# Which block wets the mat? Young's criterion, step by step

Two immiscible melts, A and B, meet on a flat, rigid substrate S. Three interfaces carry a free energy per area: $\gamma_{AB}>0$ between the melts, $\gamma_{AS}$ between A and the substrate, and $\gamma_{BS}$ between B and the substrate. Each tension belongs to two phases in direct contact, with no film of the third between them. The tensions are uniform and isotropic. Gravity and any extra energy of the contact line are left out.

The contact angle $\theta_A$ is measured through A, from the A–S interface to the A–B interface. Two abbreviations shorten the algebra:

$$\Delta=\gamma_{BS}-\gamma_{AS},\qquad w=\frac{\Delta}{\gamma_{AB}}.$$

At each **Stop and predict**, commit to an answer before reading on.

## Problem 1. What does a drop cost?

The substrate is first covered by B alone. A drop of A with fixed volume $V$ is then placed on it, surrounded by B. Its free surface is a spherical cap of radius $R$. Write the interfacial energy $E$ of the drop, relative to the substrate covered by B, as a function of $u=\cos\theta_A$.

**Stop and predict.** The drop creates two interfaces and removes one. Which tension enters with a minus sign?

### Solution

The drop removes B–S contact under its base, so $\gamma_{BS}$ enters with a minus sign. The cap and the base have the areas

$$A_{\rm cap}=2\pi R^2(1-u),\qquad A_{\rm base}=\pi R^2\sin^2\theta_A=\pi R^2(1-u^2).$$

The energy is therefore

$$E=\gamma_{AB}A_{\rm cap}+(\gamma_{AS}-\gamma_{BS})A_{\rm base}
=\pi\gamma_{AB}R^2(1-u)\,[\,2-w(1+u)\,].$$

The radius is not free, because the volume is fixed. Stacking discs of area $\pi(R^2-z^2)$ from $z=Ru$ to $z=R$ gives

$$V=\frac{\pi R^3}{3}(1-u)^2(2+u).$$

Solving for $R$ and inserting it in $E$ leaves one variable:

$$E=\pi\gamma_{AB}\left(\frac{3V}{\pi}\right)^{2/3}f(u),\qquad
f(u)=\frac{2-w(1+u)}{(1-u)^{1/3}(2+u)^{2/3}}.$$

The volume sits in the prefactor. The angle that minimises $E$ therefore depends on $w$ and not on the size of the drop.

## Problem 2. Which angle does the drop choose?

Find the stationary point of $f(u)$ for $-1<u<1$, and decide whether it is a minimum.

**Stop and predict.** Suppose the substrate does not distinguish A from B, so $w=0$. What shape should the drop take? Use your answer to test the general result.

### Solution

Write $f=g(u)\,[2-w(1+u)]$ with $g=(1-u)^{-1/3}(2+u)^{-2/3}$. The logarithmic derivative of $g$ is

$$\frac{g'}{g}=\frac{1}{3(1-u)}-\frac{2}{3(2+u)}=\frac{u}{(1-u)(2+u)}.$$

The product rule then gives

$$f'=g\;\frac{u\,[2-w(1+u)]-w(1-u)(2+u)}{(1-u)(2+u)}.$$

Expand the numerator:

$$2u-wu-wu^2-2w+wu+wu^2=2(u-w).$$

All the mixed terms cancel, and

$$f'(u)=\frac{2(u-w)}{(1-u)^{4/3}(2+u)^{5/3}}.$$

The denominator is positive for $-1<u<1$. The slope is negative for $u<w$ and positive for $u>w$, so $u=w$ is the minimum whenever $w$ lies inside the interval. This is **Young's criterion**:

$$\boxed{\cos\theta_A=\frac{\gamma_{BS}-\gamma_{AS}}{\gamma_{AB}}}$$

For $w=0$ it gives $\theta_A=\pi/2$, a hemisphere. A higher $\gamma_{BS}$ makes B–S contact more costly, raises $\cos\theta_A$ and flattens the drop of A.

## Problem 3. When is there no angle?

A cosine lies between $-1$ and $1$, but nothing in the definition of $w$ confines it to that range. Use $f'$ to find what the drop does when $w\ge 1$ and when $w\le -1$.

**Stop and predict.** For $w\ge1$, in which direction along the $u$ axis does the energy fall?

### Solution

**Case $w\ge1$.** Here $u-w<0$ for every $u<1$, so $f'$ is negative throughout. The energy keeps falling as $u\to1$: the drop flattens without limit. Melt A wets the substrate completely.

A second count confirms the threshold. Put a thick layer of A between B and the substrate. Per area, this removes $\gamma_{BS}$ and adds $\gamma_{AS}+\gamma_{AB}$, so its cost is

$$\gamma_{AS}+\gamma_{AB}-\gamma_{BS}=\gamma_{AB}(1-w).$$

The cost is positive for $w<1$, zero at $w=1$ and negative for $w>1$.

**Case $w\le-1$.** Here $u-w>0$ for every $u>-1$, so $f'$ is positive throughout. The energy falls towards $u=-1$, where the base shrinks to nothing and the drop becomes a full sphere inside B. Melt B wets the substrate completely.

**Case $-1<w<1$.** The minimum lies at a contact angle between $0$ and $\pi$. The condition for partial wetting is thus

$$|\gamma_{BS}-\gamma_{AS}|<\gamma_{AB}.$$

The two curves for partial wetting each have a minimum at $u=w$, whereas the curves at the two thresholds of complete wetting only rise or only fall. Plotted is the reduced drop energy $f(u)$ against $u=\cos\theta_A$, with $w$ held fixed along each curve.

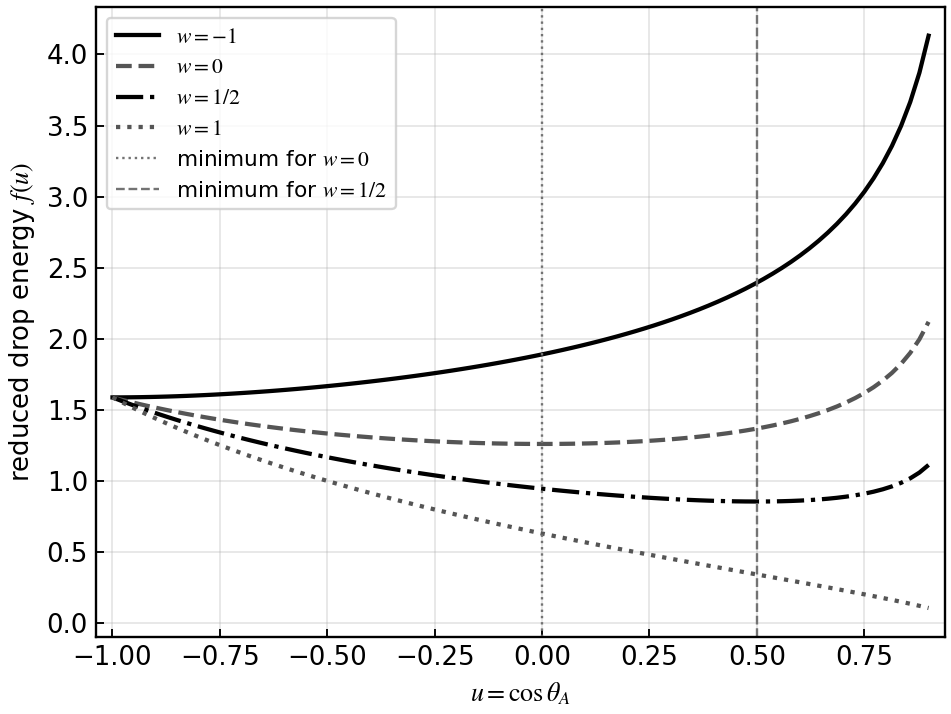

## Problem 4. Does the result need a spherical drop?

Take any smooth A–B interface that meets the substrate in a straight contact line. In the cross-section, A lies on the left and B on the right. Mark a point on the A–B interface at a small distance $\ell$ from the contact line, and treat the piece between them as straight. Hold the marked point fixed and slide the contact line to the right by $\delta$. Derive the equilibrium condition.

**Stop and predict.** The A–S interface grows by $\delta$ and the B–S interface shrinks by $\delta$. By how much does the A–B interface lengthen, to first order in $\delta$?

### Solution

With the contact line at the origin, the marked point has the coordinates $(-\ell\cos\theta_A,\ \ell\sin\theta_A)$. After the slide, the length of the A–B piece is

$$s(\delta)=\sqrt{(\delta+\ell\cos\theta_A)^2+\ell^2\sin^2\theta_A},\qquad s'(0)=\cos\theta_A.$$

The energy change per length of contact line is, to first order,

$$\delta\,(\gamma_{AS}-\gamma_{BS}+\gamma_{AB}\cos\theta_A).$$

The slide also sweeps out a triangle of area $\tfrac12\delta\,\ell\sin\theta_A$. A finite pressure difference $p$ between the melts does the work $\tfrac12 p\,\delta\,\ell\sin\theta_A$ on it. Divided by $\delta$, this work vanishes as $\ell\to0$, while the tension terms remain. Equilibrium requires the bracket to be zero, which is Young's criterion again. The spherical cap was a convenience: the condition is local to the contact line.

## Problem 5. From drops to blocks

Now let A and B be the two blocks of a copolymer film. Assign to their domains the tensions of the immiscible melts, and consider the bottom interface of the film. A fraction $\varphi$ of the substrate area touches A, and the rest touches B.

1. Write the substrate energy per area, $U(\varphi)$.
2. Decide which block is preferred.
3. Find the neutral condition, and state what the angle measured through B would be.

**Stop and predict.** An angle below $\pi/2$ through A: does it favour A or B at the substrate?

### Solution

**1.** The two contact areas add:

$$U(\varphi)=\varphi\,\gamma_{AS}+(1-\varphi)\,\gamma_{BS}=\gamma_{BS}-\varphi\,\Delta.$$

**2.** For $\Delta>0$ the energy is lowest at $\varphi=1$, a continuous layer of A. For $\Delta<0$ it is lowest at $\varphi=0$, a continuous layer of B. Under partial wetting $\Delta=\gamma_{AB}\cos\theta_A$, so the contact angle reports the preference:

| Angle through A | Sign of $\Delta$ | Block preferred at the substrate |
|---|---|---|
| $\theta_A<\pi/2$ | positive | A |
| $\theta_A=\pi/2$ | zero | neither |
| $\theta_A>\pi/2$ | negative | B |

Preference therefore does not require complete wetting. A drop with a finite angle below $\pi/2$ already reveals a substrate that favours A.

Lamellae standing upright on the substrate expose both blocks. Compared with a continuous layer of A, their substrate energy is higher by

$$U(\varphi)-U(1)=(1-\varphi)\,\gamma_{AB}\cos\theta_A .$$

**3.** Neutrality means that $U$ does not depend on $\varphi$. This requires $\Delta=0$, that is $\gamma_{AS}=\gamma_{BS}$ and $\theta_A=\pi/2$. The individual tensions need not vanish.

Exchanging the labels A and B reverses the sign of $\Delta$, so $\cos\theta_B=-\cos\theta_A$ and $\theta_B=\pi-\theta_A$. A reported angle therefore has a meaning once the melt through which it was measured is named.

## Problem 6. Polystyrene and PMMA on a crosslinked polystyrene mat

Let A be polystyrene (PS), B be poly(methyl methacrylate) (PMMA), and S be the crosslinked PS mat. Treat the mat in two models.

- **Ideal mat.** The mat is energetically indistinguishable from the PS melt.
- **Distinct mat.** The mat has tensions of its own. The assumed values are $\gamma_{AB}=$ 1.5 mJ/m², $\gamma_{AS}=$ 0.2 mJ/m² and $\gamma_{BS}=$ 1.4 mJ/m².

For each model, find the wetting state and the preferred block. For the distinct mat, also find

1. the angle of a PS drop in PMMA and that of a PMMA drop in PS;
2. the substrate energy that upright lamellae with equal contact areas pay over a continuous PS layer, on a square patch of side 25 nm at 500 K;
3. the change of the mat that would make it neutral.

**Stop and predict.** In the ideal model, what are $\gamma_{AS}$ and $\gamma_{BS}$? Both follow without a measurement.

### Solution: ideal mat

PS against the mat is PS against itself, so there is no interface to pay for: $\gamma_{AS}=0$. PMMA meets the mat as it meets the PS melt: $\gamma_{BS}=\gamma_{AB}$. Hence

$$w=\frac{\gamma_{AB}-0}{\gamma_{AB}}=1.$$

The ideal mat sits at the threshold of complete wetting by PS, whatever the value of $\gamma_{AB}$. It prefers PS, and the angle through PS goes to zero.

**Stop and predict.** The distinct mat has $\gamma_{AS}>0$ and $\gamma_{BS}<\gamma_{AB}$. Does each change raise or lower $\cos\theta_A$?

### Solution: distinct mat

Both changes lower it. The difference of the substrate tensions is $\Delta=$ 1.20 mJ/m². This is smaller than $\gamma_{AB}$, so the wetting is partial. Young's criterion gives

$$\cos\theta_A=\frac{\gamma_{BS}-\gamma_{AS}}{\gamma_{AB}},$$

with the value 0.800.

**1. Angles.** A PS drop surrounded by PMMA has $\theta_A=$ 36.9 degrees, measured through PS. A PMMA drop surrounded by PS has $\theta_B=\pi-\theta_A$, or 143 degrees, measured through PMMA. Both readings state the same preference for PS.

A thick PS layer inserted between PMMA and the mat would cost $\gamma_{AB}-\Delta=$ 0.300 mJ/m². This positive cost is what keeps the PS drop from spreading.

**2. Upright lamellae.** With $\varphi=1/2$, the extra substrate energy per area is

$$U(1/2)-U(1)=\tfrac12\gamma_{AB}\cos\theta_A,$$

which equals 0.600 mJ/m². Multiplied by the area of the patch and divided by $k_BT$, it becomes 54.3. For this patch the substrate preference thus exceeds the thermal energy $k_BT$. The comparison covers the bottom interface; the energies of the top surface and of the film's interior are not part of it.

**Stop and predict.** To reach neutrality, must $\gamma_{AS}$ fall to zero, or must something else happen?

**3. Neutral mat.** The two substrate tensions must become equal. Suppose a modification of the mat raises $\gamma_{AS}$ by $x$ and lowers $\gamma_{BS}$ by the same $x$, with $\gamma_{AB}$ unchanged. Then

$$\gamma_{AS}+x=\gamma_{BS}-x\quad\Rightarrow\quad x=\frac{\gamma_{BS}-\gamma_{AS}}{2}.$$

For the assumed tensions, $x=$ 0.600 mJ/m². Both substrate tensions then equal 0.800 mJ/m², and the contact angle is $\pi/2$. Lowering $\gamma_{AS}$ to zero would do the opposite: it would increase $\Delta$ and strengthen the preference for PS.

Both models of the mat favour PS. They differ in the wetting state: the ideal mat lies at the threshold of complete wetting, while the distinct mat with the assumed tensions is partially wetted.